\section*{Appendix: Layer permittivities from vertical and lateral capacitance}

\subsection*{Stack, fields and conventions}

A dielectric stack consists of flat homogeneous layers, numbered by $i$, with thickness $t_i$ and static relative permittivity $k_i$. The total thickness is $T=\sum_i t_i$, and every cap or etch stop counts as one layer of the sum. The layers are linear, isotropic and insulating, with $k_i\ge 1$, and their interfaces carry no free charge. Fringing fields are excluded by premise. The effective permittivity is that of a homogeneous filling of the same outer dimensions which gives the same capacitance.

\paragraph{Vertical field.} Between horizontal plates of area $A$ the displacement $D$ is normal to the interfaces and has the same value in each layer. The field in layer $i$ is $D/(\varepsilon_0 k_i)$, so the voltage is $V=(D/\varepsilon_0)\sum_i t_i/k_i$. The plate charge is $DA$. Division by $V$ gives
\begin{equation}
C_{\mathrm v}=\frac{\varepsilon_0 A}{\sum_i t_i/k_i}=\frac{\varepsilon_0 k_{\mathrm v}A}{T},
\qquad
k_{\mathrm v}=\frac{T}{\sum_i t_i/k_i}.
\label{eq:series}
\end{equation}

\paragraph{Lateral field.} Two vertical metal walls of length $L$ and height $T$ face each other at spacing $s$. The field $V/s$ is tangential to the interfaces and equal in all layers. Layer $i$ contributes the wall charge $\varepsilon_0k_i(V/s)Lt_i$, hence
\begin{equation}
C_{\mathrm l}=\frac{\varepsilon_0 L}{s}\sum_i k_it_i=\frac{\varepsilon_0 k_{\mathrm l}LT}{s},
\qquad
k_{\mathrm l}=\frac{1}{T}\sum_i k_it_i.
\label{eq:parallel}
\end{equation}

The Cauchy--Schwarz inequality, applied to $\sqrt{k_it_i}$ and $\sqrt{t_i/k_i}$, gives $T^2\le(\sum_i k_it_i)(\sum_i t_i/k_i)$. Therefore $k_{\mathrm l}\ge k_{\mathrm v}$, with equality if and only if all $k_i$ are equal. For two layers the ratio is
\begin{equation}
\frac{k_{\mathrm l}}{k_{\mathrm v}}=1+\frac{t_1t_2}{T^2}\,\frac{(k_2-k_1)^2}{k_1k_2}.
\label{eq:contrast}
\end{equation}
The difference between the two effective values thus carries the contrast between the layers, and a pair of capacitance readings can determine both permittivities.

\subsection*{Data}

The stack is a porous SiCOH film (layer 1) of thickness 40 nm with an AlN etch stop (layer 2) of 3 nm. The following dimensions and readings are made for this exercise, and the readings are rounded as data are.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Side of the square plates & 0.1 mm \\
Length $L$ of the facing walls & 100 mm \\
Wall spacing $s$ & 40 nm \\
Vertical capacitance $C_{\mathrm v}$ & 5.42 pF \\
Lateral capacitance $C_{\mathrm l}$ & 2.83 pF \\
Standard uncertainty of each capacitance & 0.01 pF \\
Standard uncertainty of $t_2$ & 0.1 nm \\
\hline
\end{tabular}
\end{center}

The capacitance uncertainties include rounding. The errors of $C_{\mathrm v}$, $C_{\mathrm l}$ and $t_2$ are independent, while $t_1$, $A$, $L$ and $s$ are taken as exact. The unknowns are $k_1$ and $k_2$.

\subsection*{Inversion}

Two lengths contain all the information in the readings:
\begin{equation}
P=\frac{\varepsilon_0A}{C_{\mathrm v}}=\frac{t_1}{k_1}+\frac{t_2}{k_2},
\qquad
Q=\frac{sC_{\mathrm l}}{\varepsilon_0L}=t_1k_1+t_2k_2.
\label{eq:pq}
\end{equation}
The data give $P=$ 16.34 nm and $Q=$ 127.8 nm. The effective permittivities are $k_{\mathrm v}=T/P=$ 2.63 and $k_{\mathrm l}=Q/T=$ 2.97.

The second relation gives $k_2=(Q-t_1k_1)/t_2$. Inserting this into the first and multiplying by $k_1(Q-t_1k_1)$, which is positive, leads to
\begin{equation}
Pt_1k_1^2-(PQ+t_1^2-t_2^2)k_1+t_1Q=0.
\label{eq:quadratic}
\end{equation}
Its discriminant factorises as $S^2$ with
\begin{equation}
S=\sqrt{\left[PQ-(t_1+t_2)^2\right]\left[PQ-(t_1-t_2)^2\right]}.
\label{eq:root}
\end{equation}
Since $PQ/T^2=k_{\mathrm l}/k_{\mathrm v}$, the roots are real and distinct when $k_{\mathrm l}>k_{\mathrm v}$, as the data satisfy. The smaller root and its partner are
\begin{equation}
k_1=\frac{PQ+t_1^2-t_2^2-S}{2Pt_1},
\qquad
k_2=\frac{PQ-t_1^2+t_2^2+S}{2Pt_2}.
\label{eq:solution}
\end{equation}

The product of the roots of (\ref{eq:quadratic}) is $Q/P$. The second solution is therefore
\begin{equation}
k_1'=\frac{Q}{Pk_1},\qquad k_2'=\frac{Q}{Pk_2},
\label{eq:dual}
\end{equation}
and insertion into (\ref{eq:pq}) confirms that it reproduces both readings. Numerically, (\ref{eq:solution}) gives $k_1=$ 2.498 and $k_2=$ 9.31, whereas (\ref{eq:dual}) gives $k_1'=$ 3.13 and $k_2'=$ 0.84. The premise $k_i\ge1$ rules out the second pair and leaves (\ref{eq:solution}).

The two curves cross twice, once above and once below the line $k_2=1$, and only the upper crossing, at $k_1=$ 2.498, is admissible. Each curve shows the $k_2$ that one of the relations (\ref{eq:pq}) requires for a given $k_1$, with the measured $P$ or $Q$ and the thicknesses $t_1=$ 40 nm and $t_2=$ 3 nm held fixed.

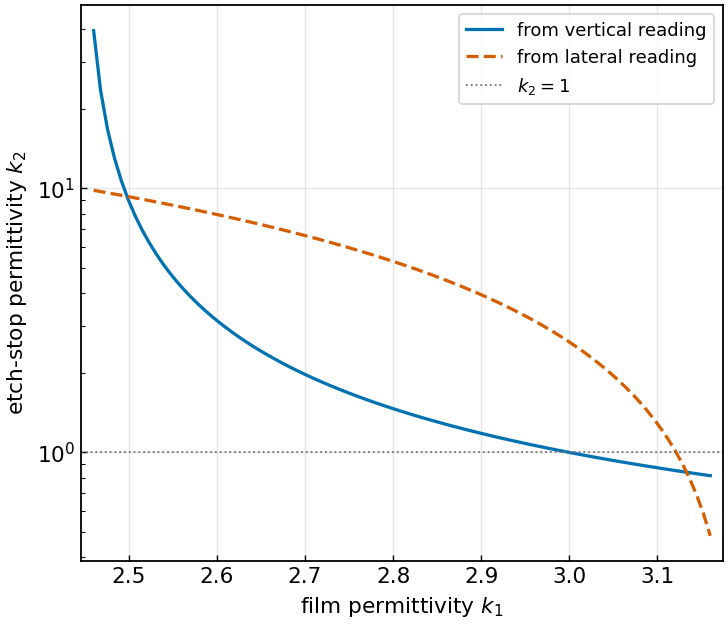

\subsection*{How errors carry through}

Small errors $\delta P$, $\delta Q$ and $\delta t_2$ change the solution according to the differentials of (\ref{eq:pq}):
\begin{equation}
\begin{aligned}
t_1\,\delta k_1+t_2\,\delta k_2&=\delta Q-k_2\,\delta t_2,\\
\frac{t_1\,\delta k_1}{k_1^2}+\frac{t_2\,\delta k_2}{k_2^2}&=-\delta P+\frac{\delta t_2}{k_2}.
\end{aligned}
\label{eq:linear}
\end{equation}
With $\Delta=k_2^2-k_1^2$, which is positive here, elimination yields
\begin{equation}
\begin{aligned}
\delta k_1&=\frac{k_1^2}{t_1\Delta}\left[-k_2^2\,\delta P-\delta Q+2k_2\,\delta t_2\right],\\
\delta k_2&=\frac{k_2^2}{t_2\Delta}\left[k_1^2\,\delta P+\delta Q-\left(k_2+\frac{k_1^2}{k_2}\right)\delta t_2\right].
\end{aligned}
\label{eq:errors}
\end{equation}
The readings enter through $\delta P=-P\,\delta C_{\mathrm v}/C_{\mathrm v}$ and $\delta Q=Q\,\delta C_{\mathrm l}/C_{\mathrm l}$. All coefficients grow without bound as $k_2\to k_1$ at fixed thicknesses, because $\Delta$ then vanishes.

An increase of each datum by its standard uncertainty produces these first-order shifts:

\begin{center}
\begin{tabular}{lrr}
\hline
Datum increased & Shift of $k_1$ & Shift of $k_2$ \\
\hline
$C_{\mathrm v}$ & $+$0.0051 & $-$0.068 \\
$C_{\mathrm l}$ & $-$0.0009 & $+$0.162 \\
$t_2$ & $+$0.0036 & $-$0.359 \\
\hline
\end{tabular}
\end{center}

For independent errors the squares of the shifts add. The standard uncertainties are $u(k_1)=$ 0.0063 and $u(k_2)=$ 0.40. The vertical reading contributes most to the first, and the etch-stop thickness contributes most to the second. For the thickness error alone, (\ref{eq:errors}) reduces to
\begin{equation}
\frac{\delta k_2}{k_2}=-\frac{k_2^2+k_1^2}{k_2^2-k_1^2}\,\frac{\delta t_2}{t_2},
\label{eq:thickness}
\end{equation}
so a relative error in $t_2$ reappears in $k_2$ with opposite sign and enlarged by the factor 1.16.

Each datum moves $k_1$ and $k_2$ in opposite directions. Their errors are therefore anticorrelated. The sum of the products of the paired shifts, divided by $u(k_1)u(k_2)$, gives the correlation coefficient -0.71, which has to be included when a further quantity is computed from both permittivities.

\subsection*{Comparison with a bulk value}

The compiled static dielectric constant of wurtzite AlN along the $c$ axis is 9.21 (Feneberg 2013). The inferred $k_2$ agrees with it within one standard uncertainty. A second estimate of $k_1$ follows if the etch stop is assigned this value for a field normal to the film, with its $c$ axis along that normal. The vertical reading then suffices:
\begin{equation}
k_1=\frac{t_1}{P-t_2/k_c},
\label{eq:single}
\end{equation}
where $k_c$ is the compiled constant. This gives 2.498, which differs from the two-reading result by less than $u(k_1)$.

The inferred parameters of the model stack are thus $k_1=$ 2.498 $\pm$ 0.006 for the porous film and $k_2=$ 9.3 $\pm$ 0.4 for the etch stop, where the ranges are standard uncertainties.